# Transmission through a parabolic barrier

## The problem and its scales

**The claim.** A particle of mass $m$ moves on the whole line with the Hamiltonian

$$H=\frac{p^2}{2m}+V_0-\frac12 m\omega^2x^2,\qquad \omega>0 .$$

We write $\tau$ for time, $T$ for temperature and $\mathcal T$ for the transmission probability. Stationary states carry the factor $e^{-iE\tau/\hbar}$. In the variables

$$\xi=\frac{x}{\ell},\qquad \ell=\sqrt{\frac{\hbar}{2m\omega}},\qquad \lambda=\frac{E-V_0}{\hbar\omega},$$

the Schrödinger equation reads

$$\psi''+\left(\frac{\xi^2}{4}+\lambda\right)\psi=0. \tag{1}$$

The mass, the curvature and the energy enter through the single number $\lambda$. The result to be derived twice is

$$\mathcal T=\frac{1}{1+e^{-2\pi\lambda}}=\frac{1}{1+\exp[-2\pi(E-V_0)/\hbar\omega]} \tag{2}$$

for every real $E$. The potential is even, so incidence from either side gives the same $\mathcal T$, and we take the particle to come from the left. Both derivations use the abbreviation $a=\tfrac12-i\lambda$.

## Route 1: asymptotics of the stationary wave

**What replaces the plane waves.** The potential does not level off, so the incoming and outgoing waves have to be identified first. At large $\rho=|\xi|$ the local wave number in (1) is $\sqrt{\rho^2/4+\lambda}=\rho/2+\lambda/\rho+O(\rho^{-3})$. Its integral suggests the waves

$$f_+=\rho^{-a}e^{i\rho^2/4},\qquad f_-=f_+^*=\rho^{a-1}e^{-i\rho^2/4},$$

which have modulus $\rho^{-1/2}$ and phases $\pm(\rho^2/4+\lambda\ln\rho)$. Inserting $f_+$ in the left side of (1) leaves $a(a+1)f_+/\rho^2$, which vanishes relative to $f_+$ as $\rho\to\infty$.

In units of $\hbar/m\ell$, the currents of these waves in the direction of increasing $\rho$ are

$$\operatorname{Im}\left(f_\pm^*\frac{df_\pm}{d\rho}\right)=\pm\left(\frac12+\frac{\lambda}{\rho^2}\right).$$

Thus $f_+$ moves away from the barrier on either side, and $f_-$ moves toward it. In a superposition of the two, the cross terms of $\psi^*\psi'$ are real and carry no current. We therefore seek the solution with

$$\psi\sim A f_-+Bf_+\quad(\xi\to-\infty),\qquad \psi\sim Df_+\quad(\xi\to+\infty).$$

The amplitudes are $t=D/A$ and $r=B/A$, and the ratio of transmitted to incident current is $\mathcal T=|t|^2$.

**Where the parabolic cylinder function comes from.** Put $z=e^{-i\pi/4}\xi$, so that $z^2=-i\xi^2$. Equation (1) becomes Weber's equation, $\psi_{zz}+(i\lambda-z^2/4)\psi=0$. With $\psi=e^{-z^2/4}I(z)$ it turns into

$$I''-zI'-aI=0 .$$

A solution is

$$I(z)=\int_0^\infty s^{a-1}e^{-zs-s^2/2}\,ds. \tag{3}$$

To verify this, differentiate under the integral sign:

$$I''-zI'-aI=\int_0^\infty (s^2+zs-a)\,s^{a-1}e^{-zs-s^2/2}\,ds=-\Big[s^ae^{-zs-s^2/2}\Big]_0^\infty=0 .$$

The integral converges and the boundary terms vanish because $\operatorname{Re}a=\tfrac12$. This holds for every real $\lambda$, so energies above and below the top need no separate treatment. The function $e^{-z^2/4}I(z)/\Gamma(a)$ is the parabolic cylinder function of order $-a$.

**The right side has one wave.** For $\xi\to+\infty$ we have $z=\rho e^{-i\pi/4}$ and $\operatorname{Re}z>0$. The factor $e^{-zs}$ confines the integral to the neighbourhood of $s=0$, and Watson's lemma gives $I=\Gamma(a)z^{-a}[1+O(\rho^{-2})]$. Since $e^{-z^2/4}=e^{i\rho^2/4}$, the wave is a multiple of $f_+$, with

$$D=\Gamma(a)\,e^{i\pi a/4}.$$

Nothing comes in from the right, as required.

**The left side has two.** For $\xi\to-\infty$ we have $z=\rho e^{3i\pi/4}$ and $\operatorname{Re}z<0$, so the previous argument does not apply. Write the exponent of (3) as $z^2/2-(s+z)^2/2$. It has a saddle at $s=-z=\rho e^{-i\pi/4}$. Cut the $s$ plane along the negative real axis and use Cauchy's theorem to replace the path by two legs in the lower half plane.

The first leg is $s=-z-\sqrt{z^2+2w}$, with the principal root and $0\le w<\infty$. On it the exponent equals $-w$. It leaves the origin as $s\simeq w/z$, at the angle $-3\pi/4$, and runs to $\operatorname{Re}s=-\infty$ while approaching the horizontal line through the saddle. By Watson's lemma it contributes $\Gamma(a)\rho^{-a}e^{-3i\pi a/4}$.

The second leg returns along that line, $s=-z+\sigma$ with $\sigma$ running over the real axis. It contributes

$$e^{z^2/2}\int_{-\infty}^{\infty}(-z+\sigma)^{a-1}e^{-\sigma^2/2}\,d\sigma\simeq\sqrt{2\pi}\,\left(\rho e^{-i\pi/4}\right)^{a-1}e^{z^2/2}.$$

Because $z^2$ is imaginary, $|e^{z^2/2}|=1$. Both contributions are therefore of order $\rho^{-1/2}$, and both must be kept. After multiplication by $e^{-z^2/4}$, the end point gives the reflected wave and the saddle gives the incident wave:

$$B=\Gamma(a)\,e^{-3i\pi a/4},\qquad A=\sqrt{2\pi}\,e^{-i\pi(a-1)/4}.$$

**Why this solution is the one sought.** The mirror image $\psi(-\xi)$ is a second solution of (1). It has an incoming wave on the right, since $A\ne0$. It is thus independent of $\psi(\xi)$ and is excluded by the boundary condition, which fixes the scattering state up to a constant factor.

**From amplitudes to probabilities.** Dividing by $A$ and inserting $a=\tfrac12-i\lambda$ gives

$$t=\frac{\Gamma(\frac12-i\lambda)}{\sqrt{2\pi}}\,e^{\pi\lambda/2},\qquad r=-i\,\frac{\Gamma(\frac12-i\lambda)}{\sqrt{2\pi}}\,e^{-\pi\lambda/2}. \tag{4}$$

Euler's reflection formula, $\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$ for non-integer $a$, applies with $1-a=a^*$. It gives $|\Gamma(a)|^2=\pi/\cosh\pi\lambda$, and so

$$|t|^2=\frac{e^{\pi\lambda}}{2\cosh\pi\lambda},\qquad |r|^2=\frac{e^{-\pi\lambda}}{2\cosh\pi\lambda}.$$

The first expression is (2), and the two add up to one. The corrections to the asymptotic forms vanish in the limit $\rho\to\infty$ that defines the amplitudes, so they leave no error in (2).

## Route 2: operators that grow and decay

**The variables that separate past from future.** Define the Hermitian operators

$$Q_\pm=\frac{p\pm m\omega x}{\sqrt{2m\hbar\omega}} .$$

From $[x,p]=i\hbar$ it follows that

$$[Q_+,Q_-]=i,\qquad H-V_0=\frac{\hbar\omega}{2}\,(Q_+Q_-+Q_-Q_+),\qquad \xi=Q_+-Q_- .$$

The Heisenberg equations $\dot x=p/m$ and $\dot p=m\omega^2x$ decouple into $\dot Q_\pm=\pm\omega Q_\pm$. Hence

$$\xi(\tau)=Q_+e^{\omega\tau}-Q_-e^{-\omega\tau}, \tag{5}$$

where $Q_\pm$ denote the operators at $\tau=0$.

**How to ask on which side the particle ends.** By (5), $e^{-\omega\tau}\xi(\tau)=Q_+-\mu Q_-$ with $\mu=e^{-2\omega\tau}$. This operator equals $U^\dagger Q_+U$, where $U=e^{i\mu Q_-^2/2}$. As $\tau\to\infty$, $U$ applied to any normalisable state tends to that state. The probability of finding the particle at $x>0$ therefore tends to the probability of $Q_+>0$.

The same argument for $\tau\to-\infty$ shows that a particle which came from the left has $Q_->0$. Transmission is thus the probability of $Q_+>0$ in a state confined to $Q_->0$.

**The eigenvalue equation is of first order.** Let $q_\pm$ be the eigenvalues of $Q_\pm$. In the $q_-$ representation $Q_+=i\,\partial/\partial q_-$, and in the $q_+$ representation $Q_-=-i\,\partial/\partial q_+$. The stationary equation takes the two forms

$$i\left(q_-\frac{d}{dq_-}+\frac12\right)\phi=\lambda\phi,\qquad -i\left(q_+\frac{d}{dq_+}+\frac12\right)\chi=\lambda\chi .$$

The solutions are $|q_-|^{a-1}$ and $|q_+|^{-a}$, with independent coefficients on the two half lines. With $\Theta$ the unit step function, the state incident from the left is

$$\phi_\lambda(q_-)=\frac{\Theta(q_-)\,q_-^{\,a-1}}{\sqrt{2\pi}} .$$

The states that leave to the right and to the left are

$$\chi^{R}_\lambda(q_+)=\frac{\Theta(q_+)\,|q_+|^{-a}}{\sqrt{2\pi}},\qquad \chi^{L}_\lambda(q_+)=\frac{\Theta(-q_+)\,|q_+|^{-a}}{\sqrt{2\pi}} .$$

On each half line the substitution $y=\ln|q_\pm|$ turns the overlap of two such functions into $\int e^{\pm i(\lambda-\lambda')y}\,dy/2\pi=\delta(\lambda-\lambda')$. All three families have the same normalisation, and by Fourier's theorem each is complete on its half line.

**Scattering is one Fourier transform.** Since $Q_+$ and $Q_-$ are canonically conjugate, $\langle q_+|q_-\rangle=e^{iq_+q_-}/\sqrt{2\pi}$. To transform $\phi_\lambda$, insert a factor $e^{-\eta q_-}$ with $\eta>0$. The change that this makes in a normalisable packet tends to zero in norm as $\eta\to0$. Euler's integral for the gamma function gives

$$\frac{1}{2\pi}\int_0^\infty q_-^{\,a-1}e^{-(\eta-iq_+)q_-}\,dq_-=\frac{\Gamma(a)}{2\pi}\,(\eta-iq_+)^{-a},$$

with the principal power, because $\eta-iq_+$ has a positive real part. As $\eta\to0$, its argument tends to $-\pi/2$ for $q_+>0$ and to $+\pi/2$ for $q_+<0$. In the $q_+$ representation the incident state is therefore $\tilde t\,\chi^R_\lambda+\tilde r\,\chi^L_\lambda$, with

$$\tilde t=\frac{\Gamma(a)}{\sqrt{2\pi}}\,e^{i\pi a/2},\qquad \tilde r=\frac{\Gamma(a)}{\sqrt{2\pi}}\,e^{-i\pi a/2}. \tag{6}$$

**The gamma function need not be evaluated.** Form a packet $\int g(\lambda)\phi_\lambda\,d\lambda$ with $\int|g|^2d\lambda=1$. It ends on the right with probability $\int|g|^2|\tilde t|^2d\lambda$ and on the left with probability $\int|g|^2|\tilde r|^2d\lambda$. This identifies $\mathcal T=|\tilde t|^2$. By Plancherel's theorem the two probabilities add up to one for every $g$, so $|\tilde t|^2+|\tilde r|^2=1$. In the ratio of the amplitudes (6) the gamma function cancels:

$$\frac{\mathcal T}{1-\mathcal T}=\left|e^{i\pi a}\right|^2=e^{2\pi\lambda}.$$

Solving for $\mathcal T$ gives (2) again.

**Why one half at the top.** At $\lambda=0$ the function $\phi_\lambda$ is real. The Fourier transform of a real function has equal moduli at $q_+$ and $-q_+$, so the two exits are equally probable and $\mathcal T=\tfrac12$. If $Q_\pm$ were commuting numbers, $\lambda=Q_+Q_-$ with $Q_->0$ would tie the sign of $Q_+$ to that of $\lambda$. The classical transmission is accordingly the step $\Theta(\lambda)$.

## The thermal average

**What is averaged.** In one dimension the velocity cancels against the density of states, so incoming states in an interval $dE$ carry the flux $dE/2\pi\hbar$ times their occupation. Let the occupation be proportional to $e^{-E/k_BT}$. The thermal factor $\kappa$ is the transmitted flux divided by its classical value:

$$\kappa=\frac{\int_{-\infty}^{\infty}\mathcal T\,e^{-E/k_BT}\,dE}{\int_{V_0}^{\infty}e^{-E/k_BT}\,dE}=uK,\qquad K=\int_{-\infty}^{\infty}\frac{e^{-u\lambda}\,d\lambda}{1+e^{-2\pi\lambda}},\qquad u=\frac{\hbar\omega}{k_BT}.$$

**Where the bound on $u$ comes from.** The integrand behaves as $e^{-u\lambda}$ far above the top and as $e^{(2\pi-u)\lambda}$ far below it. The integral converges for $0<u<2\pi$. For $u\ge2\pi$ the occupation grows with depth at least as fast as the transmission falls, and $K$ diverges.

**Two evaluations.** The substitution $v=e^{-2\pi\lambda}$ gives Euler's beta integral. With $b=u/2\pi$ and the reflection formula,

$$K=\frac1{2\pi}\int_0^\infty\frac{v^{b-1}}{1+v}\,dv=\frac{\Gamma(b)\Gamma(1-b)}{2\pi}=\frac{1}{2\sin(u/2)} .$$

Alternatively, integrate around the strip $0\le\operatorname{Im}\lambda\le1$. The shift $\lambda\to\lambda+i$ multiplies the integrand by $e^{-iu}$, and the ends of the strip contribute nothing for $0<u<2\pi$. One pole is enclosed, at $\lambda=i/2$, with residue $e^{-iu/2}/2\pi$. Thus $(1-e^{-iu})K=ie^{-iu/2}$, which gives the same $K$. Either way,

$$\kappa=\frac{u/2}{\sin(u/2)}=1+\frac{u^2}{24}+O(u^4),\qquad 0<u<2\pi. \tag{7}$$

**Why the factor exceeds one.** Equation (2) obeys $\mathcal T(-\lambda)=1-\mathcal T(\lambda)$. The tunnelling probability at a given depth below the top equals the reflection probability at the same height above it. The lower energy has the larger occupation, so the gain outweighs the loss:

$$\kappa-1=2u\int_0^\infty\frac{\sinh u\lambda}{1+e^{2\pi\lambda}}\,d\lambda>0 .$$

**Which energies carry the flux.** The logarithmic derivative of the integrand of $K$ is $2\pi(1-\mathcal T)-u$. It vanishes at

$$\lambda_*=\frac{1}{2\pi}\ln\left(\frac{2\pi}{u}-1\right).$$

This maximum lies below the top for $u>\pi$ and recedes to $-\infty$ as $u\to2\pi$.

## What each route assumes

**Both routes** take a nonrelativistic particle of constant mass, coupled to no other degree of freedom, in a potential that is parabolic on the whole line. Neither restricts $\lambda$ or expands in $\hbar$.

**Route 1** defines transmission as a ratio of stationary currents at $|\xi|\to\infty$, taken at fixed energy. Its physical input is the absence of an incoming wave on the right. Its mathematical inputs are Cauchy's theorem, the end-point and saddle expansions of (3), and the reflection formula. Conservation of probability is not used, so $|t|^2+|r|^2=1$ is a check on the calculation.

**Route 2** defines transmission as the probability that a normalisable packet lies on the right as $\tau\to\infty$. It uses the canonical commutator, the linearity of the Heisenberg equations and the unitarity of the Fourier transform. The parabola enters through that linearity, since a cubic term in the potential would add a term in $(Q_+-Q_-)^2$ to both equations of motion. Conservation of probability is an input here, while the asymptotic form of $\psi(x)$ and the value of $|\Gamma(a)|$ are not needed.

**Their agreement** extends to the phases. Comparing (4) with (6) gives $\tilde t=e^{i\pi/4}t$ and $\tilde r=e^{i\pi/4}r$. The common factor is independent of energy and can be absorbed in the phase convention of the outgoing states.

**The thermal factor** needs two further premises: a Boltzmann occupation of the incoming states at all energies, and $k_BT>\hbar\omega/2\pi$.

## The top of a Au/n-Si Schottky barrier

**The model.** Treat the gold as a perfectly conducting plane and the silicon as a dielectric with a uniform depletion field of magnitude $F$. An electron of charge $-q_e$ at a distance $d$ from the metal has the potential energy

$$V(d)=\Phi_B-q_eFd-\frac{C}{d},\qquad C=\frac{q_e^2}{16\pi\epsilon_0\epsilon_r}.$$

Here $\Phi_B$ is the barrier height without the image term. We screen the image force with the static dielectric constant of silicon, $\epsilon_r$ = 11.7 (compiled value, Ioffe Institute). The electron has an assumed isotropic effective mass of 0.3 free-electron masses, so the numbers below belong to this model. The motion parallel to the interface separates, and its Boltzmann integral cancels in $\kappa$. Thus $E$ is the energy of the normal motion.

**From the field to the frequency.** Setting $V'=0$ locates the top at $d_m$, with height $V_0=\Phi_B-\Delta\Phi$. The curvature there defines $m\omega^2=-V''(d_m)$:

$$d_m=\sqrt{\frac{C}{q_eF}},\qquad \Delta\Phi=2\sqrt{Cq_eF},\qquad m\omega^2=\frac{2C}{d_m^3}=\frac{\Delta\Phi}{d_m^2}.$$

Hence $\omega\propto F^{3/4}$, and $\Phi_B$ drops out of both $\omega$ and $\kappa$. At $T$ = 300 K the parabola with this height and curvature gives the following values.

| $F$ (V/cm) | $d_m$ (nm) | $\Delta\Phi$ (meV) | $\hbar\omega$ (meV) | $u$ | $\kappa$ | $\ell/d_m$ |
|---|---|---|---|---|---|---|
| 10⁴ | 5.55 | 11.1 | 9.57 | 0.370 | 1.006 | 0.66 |
| 10⁵ | 1.75 | 35.1 | 53.8 | 2.08 | 1.206 | 0.88 |
| 2 × 10⁵ | 1.24 | 49.6 | 90.5 | 3.50 | 1.779 | 0.96 |

In the second row, energies below the top supply 31 percent of the integral $K$. In the third row $u>\pi$, so the maximum of the flux lies below the top. The bound $u=2\pi$ is reached at $F$ = 4.36 × 10⁵ V/cm, and (7) requires a weaker field at this temperature.

How does the field change the energies at which electrons cross the barrier? The plot shows the transmission (2), a single curve in $\lambda$ for all fields, and the integrand $\mathcal T e^{-u\lambda}$ of $K$ for the three tabulated parabolas at $T$ = 300 K. As the field grows, the tail above the top shrinks and the tunnelling tail below it rises, while the maximum moves from $\lambda_*$ = 0.44 in the first row to −0.037, just below the top, in the third.

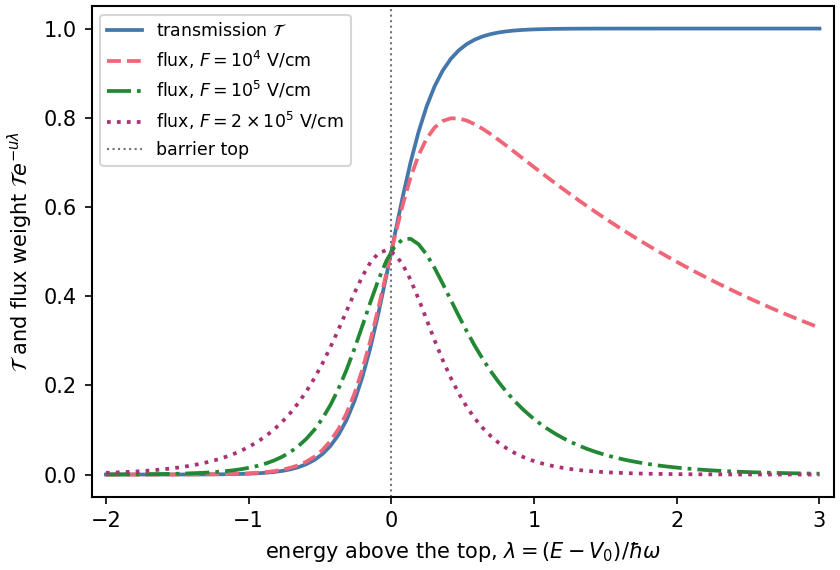

**What the parabola leaves out.** With $x=d-d_m$, the model potential can be rearranged without approximation as

$$V-V_0=-\frac{m\omega^2x^2}{2}\,\frac{1}{1+x/d_m}.$$

On the length scale $\ell$ of equation (1), the departure from the parabola is therefore governed by

$$\frac{\ell}{d_m}=\sqrt{\frac{\hbar\omega}{2\Delta\Phi}}\propto F^{1/8}.$$

This ratio lies between $\tfrac12$ and $1$ in all three rows. The potential thus falls by less than two thirds of the parabolic amount at $x=\ell$, and by more than twice that amount at $x=-\ell$. The tabulated $\kappa$ is the thermal factor of the parabola fitted at the top, and the premise shared by both routes does not extend it to the full image-force potential.